# Marginals of the Wigner function: the response of a vibrating H₂ molecule

## The marginals

Let $\rho$ be a density operator of unit trace for one coordinate $x$ on the whole line. Its kernel is taken to be smooth and rapidly decaying, so that integrations may be interchanged. With the convention $\langle x|p\rangle=e^{ipx/\hbar}/\sqrt{2\pi\hbar}$, the Wigner function is

$$W(x,p)=\frac{1}{\pi\hbar}\int dy\,\langle x+y|\rho|x-y\rangle\,e^{-2ipy/\hbar}. \tag{1}$$

Because $\rho$ is Hermitian, complex conjugation followed by $y\to-y$ leaves (1) unchanged, so $W$ is real. Since $\int dp\,e^{-2ipy/\hbar}=\pi\hbar\,\delta(y)$,

$$\int W\,dp=\langle x|\rho|x\rangle,\qquad \iint W\,dx\,dp=\operatorname{Tr}\rho=1. \tag{2}$$

The substitution $u=x+y$, $v=x-y$, with $dx\,dy=\tfrac{1}{2}\,du\,dv$, gives the other marginal:

$$\int W\,dx=\iint du\,dv\,\langle p|u\rangle\langle u|\rho|v\rangle\langle v|p\rangle=\langle p|\rho|p\rangle. \tag{3}$$

To rotate the axes, choose a length $\ell$ and define $X=x/\ell$ and $P=p\ell/\hbar$, so that $[\hat X,\hat P]=i$. The normalized density in these variables is $w(X,P)=\hbar W$, and kets $|X\rangle$ are normalized to a delta function in $X$. In the Fourier transform of $w$, the integral over $P$ fixes $y/\ell=-b/2$:

$$\iint w\,e^{-i(aX+bP)}dX\,dP=\int dX\,e^{-iaX}\langle X-\tfrac b2|\rho|X+\tfrac b2\rangle=\operatorname{Tr}\!\left[\rho\,e^{-i(a\hat X+b\hat P)}\right]. \tag{4}$$

The last step uses $e^{-i(a\hat X+b\hat P)}=e^{-ib\hat P/2}e^{-ia\hat X}e^{-ib\hat P/2}$ and $e^{-ib\hat P/2}|X\rangle=|X+b/2\rangle$.

Now set $a=s\cos\theta$ and $b=s\sin\theta$. As a function of $s$, the right side of (4) is the Fourier transform of the probability density $f_\theta(q)$ of the quadrature $\hat Q_\theta=\hat X\cos\theta+\hat P\sin\theta$. The left side is the transform of $w$ integrated along the lines $X\cos\theta+P\sin\theta=q$. Inverting both gives

$$f_\theta(q)=\int dr\;w(q\cos\theta-r\sin\theta,\;q\sin\theta+r\cos\theta). \tag{5}$$

The position and momentum marginals are the cases $\theta=0$ and $\theta=\pi/2$.

## The reference state and the question

Model the H₂ stretch as a one-dimensional harmonic oscillator without rotation, $H=\tfrac{1}{2}(p^2/\mu+kx^2)$, where $x$ is the displacement from the equilibrium bond length. The atomic mass is $m_{\rm H}$ = 1.008 amu, the reduced mass is $\mu=m_{\rm H}/2$, and the force constant has the assumed value $k$ = 600 N/m. All numerical results below belong to this model.

With $\omega=\sqrt{k/\mu}$ and $\ell=\sqrt{\hbar/\mu\omega}$, the quantum $\hbar\omega$ is 0.557 eV and $\ell$ is 12.2 pm. The symbols $\omega$ and $\ell$ keep these reference values throughout.

Consider a Gaussian kernel with positive constants $A$ and $B$,

$$\langle X+Y|\rho|X-Y\rangle=\frac{e^{-(X^2/A+4BY^2)/2}}{\sqrt{2\pi A}}. \tag{6}$$

Equation (1) turns it into

$$w=\frac{e^{-(X^2/A+P^2/B)/2}}{2\pi\sqrt{AB}}.$$

Its transform (4) is $e^{-(Aa^2+Bb^2)/2}$, so every projection is a centered Gaussian of variance

$$V(\theta)=A\cos^2\theta+B\sin^2\theta. \tag{7}$$

The ground state $\psi_0=\pi^{-1/4}e^{-X^2/2}$ has $A=B=\tfrac{1}{2}$, and all its projections coincide. Its widths, defined as standard deviations, are $\sigma_x=\ell/\sqrt2$ = 8.63 pm and $\sigma_p=\hbar/(\sqrt2\,\ell)$ = 6.11 × 10⁻²⁴ kg m/s.

**Question.** In which direction, and by how much, do the marginals change if (a) both atoms are replaced by deuterium, (b) one vibrational quantum is added, (c) the vibration is heated, or (d) the bond is suddenly softened? Each change starts from the reference state, and primes mark the changed quantities.

## (a) Heavier atoms

Replace $m_{\rm H}$ by $m_{\rm D}$ = 2.014 amu at fixed $k$. The reduced mass grows by the factor $\lambda=m_{\rm D}/m_{\rm H}$ = 1.998.

**Reasoning.** A real Gaussian wave function of position width $\sigma$ has momentum width $\hbar/2\sigma$ and mean energy $\hbar^2/(8\mu\sigma^2)+k\sigma^2/2$. A larger mass lowers the kinetic cost of confinement, so the position marginal narrows and the momentum marginal broadens. The minimum lies at $\sigma\propto(k\mu)^{-1/4}$. Nearly doubling the mass should therefore remove about a sixth of the position width and add about a fifth to the momentum width. Some quadrature between the two must keep its width.

**Calculation.** The new ground state is proportional to $e^{-\sqrt\lambda X^2/2}$, which gives $A=1/(2\sqrt\lambda)$ and $B=\sqrt\lambda/2$. The position width falls by 15.9% to 7.26 pm, and the momentum width rises by 18.9%. Setting $V(\theta)=\tfrac{1}{2}$ in (7) gives $\tan^2\theta=\lambda^{-1/2}$. The quadrature at 40.1° thus has the same distribution for both isotopes.

## (b) One vibrational quantum

**Reasoning.** By the virial theorem, kinetic and potential energy each contribute half of the level energy $(n+\tfrac{1}{2})\hbar\omega$. Hence $\langle X^2\rangle=\langle P^2\rangle=n+\tfrac{1}{2}$, and for $n=1$ both widths should grow by $\sqrt3$. The wave function also acquires a node at $X=0$. By (2), $w$ must then integrate to zero along the $P$ axis, so it either vanishes on that whole line or is negative on part of it.

**Calculation.** For $\psi_1=\sqrt2\,X\psi_0$ the kernel is $2\pi^{-1/2}(X^2-Y^2)\,e^{-X^2-Y^2}$, and (1) gives

$$w=\frac1\pi\left(2X^2+2P^2-1\right)e^{-X^2-P^2}.$$

Since $X^2+P^2=q^2+r^2$, the projection (5) is the same at every angle:

$$f_\theta(q)=\frac{2}{\sqrt\pi}\,q^2e^{-q^2}.$$

Its variance is $\tfrac{3}{2}$, so the position width rises to 14.9 pm, and the single peak splits into two at $x=\pm\ell$. The Wigner function is negative inside the disk $X^2+P^2<\tfrac{1}{2}$, over which its integral is $1-2/\sqrt{e}$ = −0.213. On every line through the origin this negative region cancels the positive contribution from outside the disk, leaving $f_\theta(0)=0$.

## (c) Heating

Replace the ground state by the canonical state at temperature $T$, with populations $(1-z)z^n$, where $z=e^{-\hbar\omega/k_BT}$.

**Reasoning.** The marginals are linear in $\rho$. To first order in $z$, a fraction $z$ of the population moves to $n=1$, whose variance is three times that of the ground state. Every variance then grows by the fraction $2z$, and every width by the fraction $z$. This predicts a relative broadening of 4.34 × 10⁻¹⁰ at 300 K and of 0.116 at 3000 K.

**Calculation.** Mehler's formula for the oscillator eigenfunctions, valid for $0\le z<1$, reads

$$\sum_{n=0}^\infty z^n\psi_n(X+Y)\,\psi_n(X-Y)=\frac{1}{\sqrt{\pi(1-z^2)}}\exp\!\left[-\frac{1-z}{1+z}X^2-\frac{1+z}{1-z}Y^2\right].$$

Multiplied by $1-z$, this is the kernel (6) with $A=B=(1+z)/[2(1-z)]$. By (7), every projection stays Gaussian and widens by the factor

$$\frac{\sigma_x'}{\sigma_x}=\sqrt{\frac{1+z}{1-z}}=\frac{1+z}{\sqrt{1-z^2}}.$$

The relative broadening is 4.34 × 10⁻¹⁰ at 300 K and 0.123 at 3000 K. The denominator $\sqrt{1-z^2}$ makes it exceed the first-order estimate $z$. At the higher temperature the position width is 9.69 pm.

## (d) A suddenly softened bond

At $t=0$, lower the force constant to $k'=k/2$, keeping the mass and the position of the minimum fixed. The frequency becomes $\omega'=\eta\omega$, with $\eta=\sqrt{k'/k}$.

**Reasoning.** The state does not change during the step, so the marginals start from their reference forms. Harmonic motion exchanges kinetic and potential energy in a quarter period. The initial kinetic energy, equal to $k\sigma_x^2/2$, is then stored in a spring half as stiff, so the position variance should double. The potential energy, halved by the step, becomes kinetic, so the momentum variance should halve.

**Calculation.** The Heisenberg equations have the solution

$$\hat X(t)=\hat X\cos\omega't+\eta^{-1}\hat P\sin\omega't,\qquad \hat P(t)=\hat P\cos\omega't-\eta\hat X\sin\omega't.$$

Thus $\hat X(t)=g\,\hat Q_\theta$, where $g\cos\theta=\cos\omega't$ and $g\sin\theta=\eta^{-1}\sin\omega't$, with $g>0$. The position marginal at time $t$ is therefore the projection (5) of the *initial* Wigner function at angle $\theta$, stretched by $g$. Each initial projection is a Gaussian of variance $\tfrac12$, and the same argument applies to $\hat P(t)$, so

$$\frac{\sigma_x'^2}{\sigma_x^2}=\cos^2\omega't+\frac{\sin^2\omega't}{\eta^2},\qquad \frac{\sigma_p'^2}{\sigma_p^2}=\cos^2\omega't+\eta^2\sin^2\omega't.$$

The position width first reaches its maximum at $t=\pi/2\omega'$ = 2.62 fs. It has then risen by 41.4% to 12.2 pm, while the momentum width has fallen by 29.3%.

## The four responses

| Change | $\sigma_x'/\sigma_x$ | $\sigma_p'/\sigma_p$ | $2\sigma_x'\sigma_p'/\hbar$ |
|---|---|---|---|
| (a) H₂ → D₂ | 0.841 | 1.189 | 1.000 |
| (b) $n=0\to1$ | 1.732 | 1.732 | 3.000 |
| (c) Heating to 3000 K | 1.123 | 1.123 | 1.262 |
| (d) $k\to k/2$, after a quarter period | 1.414 | 0.707 | 1.000 |

In rows (a) and (d), one marginal narrows by the factor by which the other widens, so the uncertainty product keeps its ground-state value $\hbar/2$. In rows (b) and (c), $w$ keeps its rotational symmetry, so by (5) all projections widen equally and the product rises.

Two curves cross the ground-state level in opposite directions when the relative width of the projection $f_\theta$ is plotted against $\theta$, from the position marginal on the left to the momentum marginal on the right. Deuterium (a) rises through that level at 40.1°, while the softened bond (d), taken a quarter period after the step to $k/2$, falls through it. The curves for $n=1$ (b) and for 3000 K (c) are flat and lie above it at every angle.

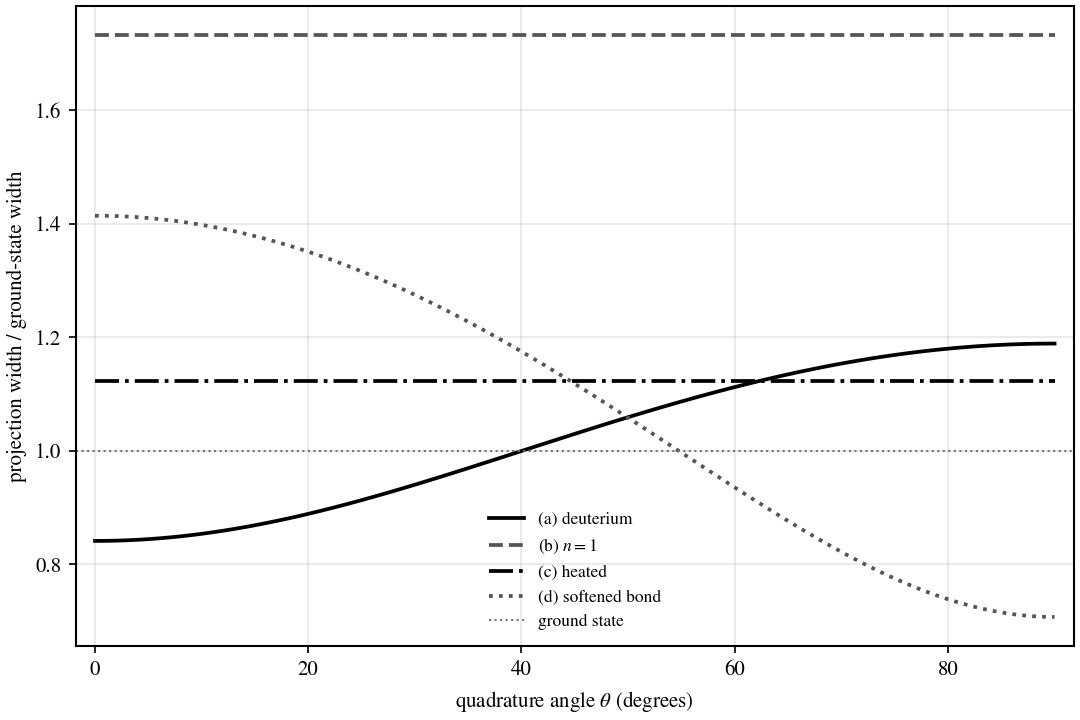

